# Temperature rise of slurry crossing the wafer

## Statement

A slurry film of thickness $h$, density $\rho$ and specific heat $c$ lies between a wafer and a pad. The pad slides at speed $V$ under a nominal pressure $p$ with friction coefficient $\mu$. If the film is in Couette flow and takes up all the friction heat, its bulk temperature rises over a path $L$ by

$$\Delta T=\frac{2\mu pL}{\rho c h}. \tag{1}$$

At fixed $\mu$, $p$ and $h$ the rise is independent of the sliding speed. A net loss of heat to pad or wafer lowers it. The factor 2 comes from the mean speed of the film, which is $V/2$. Using $V$ in its place gives a wrong result, half as large.

## Premises and notation

1. The state is steady and two-dimensional in the frame of the wafer. The wafer surface is at rest at $y=0$, and the pad surface at $y=h$ moves in the $+x$ direction. The path is $0\le x\le L$, and flows and powers are counted per unit width.
2. The slurry is an incompressible Newtonian liquid with constant $\rho$, $c$, viscosity $\eta$ and thermal conductivity $\lambda$. Its flow is laminar and fully developed, with no slip at either wall.
3. The gap and the fluid pressure are uniform. Pad asperities carry the load, and the model assigns them no volume and no resistance to flow.
4. The total tangential stress, contact and viscous parts together, is $\mu p$. Its work is converted entirely to heat.
5. Conduction along $x$ is omitted. Pad and wafer take up no heat until a loss term is introduced explicitly.

With $u(y)$ the slurry velocity and $T(x,y)$ its temperature, the volume flow, mean speed and bulk temperature are defined by

$$Q=\int_0^h u\,dy,\qquad \bar u=\frac{Q}{h},\qquad T_b(x)=\frac1Q\int_0^h uT\,dy. \tag{2}$$

The rise is $\Delta T=T_b(L)-T_b(0)$.

## A wrong attempt

**The following argument is wrong, and so is its answer.**

**Line 1.** Friction releases heat per unit area at the rate $q=\mu pV$.

**Line 2.** The pad drags the slurry along, so the film moves at $\bar u=V$ and carries the flow $Q=Vh$.

**Line 3.** The heat released along the path warms this flow: $\rho cQ\,\Delta T=qL$.

**Line 4.** The rise is therefore

$$\Delta T_{\mathrm w}=\frac{\mu pVL}{\rho cVh}=\frac{\mu pL}{\rho ch}\qquad\text{(wrong)}.$$

## The symptom

The wrong answer has the dimension of temperature, and $V$ cancels from it, so neither a dimensional check nor a check of speed dependence exposes it. An energy audit with the velocity profile does.

The profile that meets both no-slip conditions is $u=Vy/h$, as derived below. By the definition of $T_b$, the enthalpy flow leaving the path exceeds that entering by

$$\dot H=\rho c\,\Delta T\int_0^h\frac{Vy}{h}\,dy=\tfrac12\rho cVh\,\Delta T. \tag{3}$$

Inserting $\Delta T_{\mathrm w}$ gives $\dot H=\tfrac12\mu pVL$, whereas friction supplies $\mu pVL$. **Half of the friction power has vanished**, although the state is steady and both solids are insulating.

The same defect appears in the temperature field. With a volumetric heat source $s$, the energy equation of the film is

$$\rho c\,u\,\frac{\partial T}{\partial x}=\lambda\frac{\partial^2T}{\partial y^2}+s. \tag{4}$$

As a test case, release all the heat at the wafer surface, so that $s=0$ and $-\lambda\,\partial T/\partial y=q$ at $y=0$. For any constant streamwise gradient $G$, these conditions and Eq. (4) are satisfied by

$$T=\text{const}+Gx-\frac{qy}{\lambda}+\frac{\rho cVG\,y^3}{6\lambda h}.$$

The heat flux that this field sends into the pad is

$$-\lambda\left.\frac{\partial T}{\partial y}\right|_{y=h}=q-\tfrac12\rho cVhG. \tag{5}$$

The wrong answer has $G=q/(\rho cVh)$, which leaves a flux $q/2$ entering a pad that was assumed to take up none.

## The faulty line

**Line 2 is at fault.** The speed $V$ belongs to the slurry touching the pad, while the slurry touching the wafer is at rest. A continuous profile that rises from 0 to $V$ has a mean below $V$. Setting $\bar u=V$ describes a plug that slips freely along the wafer, contrary to premise 2. Lines 1 and 3 are correct, and Line 4 inherits the error.

## The mended derivation

**Flow.** With no pressure gradient, the momentum balance is $\eta\,d^2u/dy^2=0$. The conditions $u(0)=0$ and $u(h)=V$ give

$$u=\frac{Vy}{h},\qquad Q=\frac{Vh}{2},\qquad \bar u=\frac V2. \tag{6}$$

**Heat.** Integrate Eq. (4) across the gap. Since $u$ does not depend on $x$, the definitions (2) give

$$\rho cQ\,\frac{dT_b}{dx}=\left[\lambda\frac{\partial T}{\partial y}\right]_{0}^{h}+\int_0^h s\,dy.$$

The right side is the heat entering the film through its two faces plus the heat generated inside it. By premises 4 and 5 this sum is $q=\mu pV$, however the release is distributed across the gap. Hence

$$\frac{dT_b}{dx}=\frac{\mu pV}{\rho c\,(Vh/2)}=\frac{2\mu p}{\rho ch}. \tag{7}$$

Integration from 0 to $L$ proves Eq. (1). Both symptoms disappear: Eq. (3) now gives $\dot H=\mu pVL$, and the flux (5) is zero.

**Cancellation of the speed.** The mean residence time is the film volume divided by the flow, $\tau=hL/Q=2L/V$. The heating rate $q$ is proportional to $V$ and $\tau$ to $1/V$. Their product, $q\tau=2\mu pL$, is free of $V$, and dividing it by the heat capacity per unit area, $\rho ch$, returns Eq. (1).

**Losses.** Let $q_\ell(x)$ be the net heat flux taken up by pad and wafer together. Replacing $q$ by $q-q_\ell$ in the integrated balance gives

$$\Delta T=f\,\frac{2\mu pL}{\rho ch},\qquad f=1-\frac{1}{\mu pVL}\int_0^L q_\ell\,dx. \tag{8}$$

Here $f$ is the fraction of the friction heat retained by the slurry. A positive net loss makes $f<1$, so Eq. (1) is an upper bound when the solids supply no net heat. At fixed $p$ and $L$, the rise remains independent of speed if $f\mu/h$ does.

## Size of the error: dilute ceria slurry under a trench-isolation wafer

Take a straight path of 300 mm under a trench-isolation wafer at a pressure of 20 kPa. The wafer is treated as flat, with the trench pattern entering through an assumed friction coefficient of 0.3. The assumed film thickness is 30 µm.

The model slurry contains a mass fraction $w$ = 1% of ceria, moving with the liquid and at its temperature. Assume a density $\rho_l$ = 1000 kg/m³ and a specific heat $c_l$ = 4200 J/(kg K) for the liquid, and $\rho_s$ = 7000 kg/m³ and $c_s$ = 400 J/(kg K) for the particles. All the results below belong to this model. With additive volumes and heat capacities,

$$\frac1\rho=\frac{1-w}{\rho_l}+\frac{w}{\rho_s},\qquad c=(1-w)c_l+wc_s,$$

so that $\rho c$ = 4.20 × 10⁶ J/(m³ K).

Equation (1) gives a rise of **28.6 K**, and the wrong attempt gives **14.3 K**. The wrong value is too low by one half of the correct one at every speed, while the power it leaves unaccounted for grows in proportion to $V$:

| Speed (m/s) | Friction power (W/m) | Eq. (3) with the wrong rise (W/m) | Correct rise (K) |
|---|---|---|---|
| 0.5 | 900 | 450 | 28.6 |
| 1 | 1800 | 900 | 28.6 |
| 2 | 3600 | 1800 | 28.6 |

**Effect on a removal rate.** Let the local oxide removal rate at fixed $p$ and $V$ be proportional to $\exp(-E_a/k_BT_b)$, where $k_B$ is Boltzmann's constant and the activation energy $E_a$ is assumed to be 0.2 eV. For slurry entering at 295 K, the exit temperature is 323.6 K, against the wrong 309.3 K. The slip then underestimates the rate at the exit by 28%.

**Effect on an inferred heat partition.** For a hypothetical bulk rise of 10 K, Eq. (8) gives $f$ = 0.35. Without the factor 2, the same reading gives 0.70, twice the retained fraction. The wrong formula coincides with Eq. (8) at $f=1/2$, so a reading equal to $\Delta T_{\mathrm w}$ means, in this model, that half of the friction heat has gone into pad and wafer.

The film thickness $h$ is varied in the plot, which shows Eq. (1) and the wrong rise for the same slurry at $\mu$ = 0.3, $p$ = 20 kPa and $L$ = 300 mm. Both fall as $1/h$, and the wrong rise is half the correct one at every thickness. The retained fraction $f$ is the ratio of the 10 K reading to the upper curve, so its inferred value, 0.35 at 30 µm, grows in proportion to the thickness assumed.

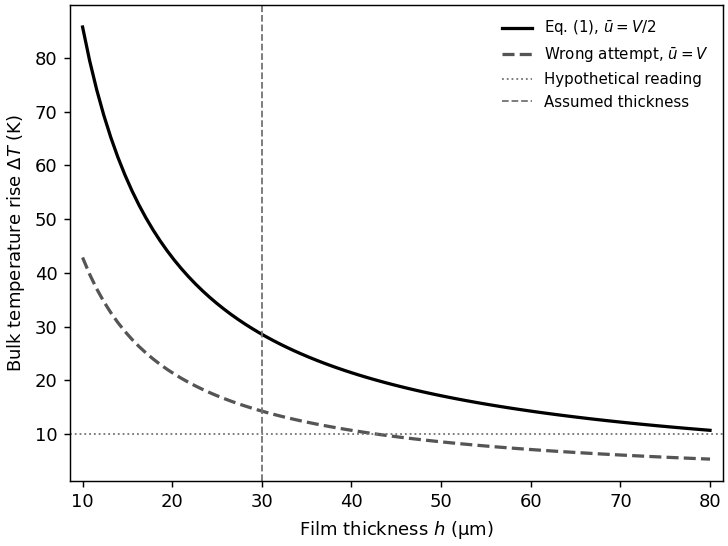

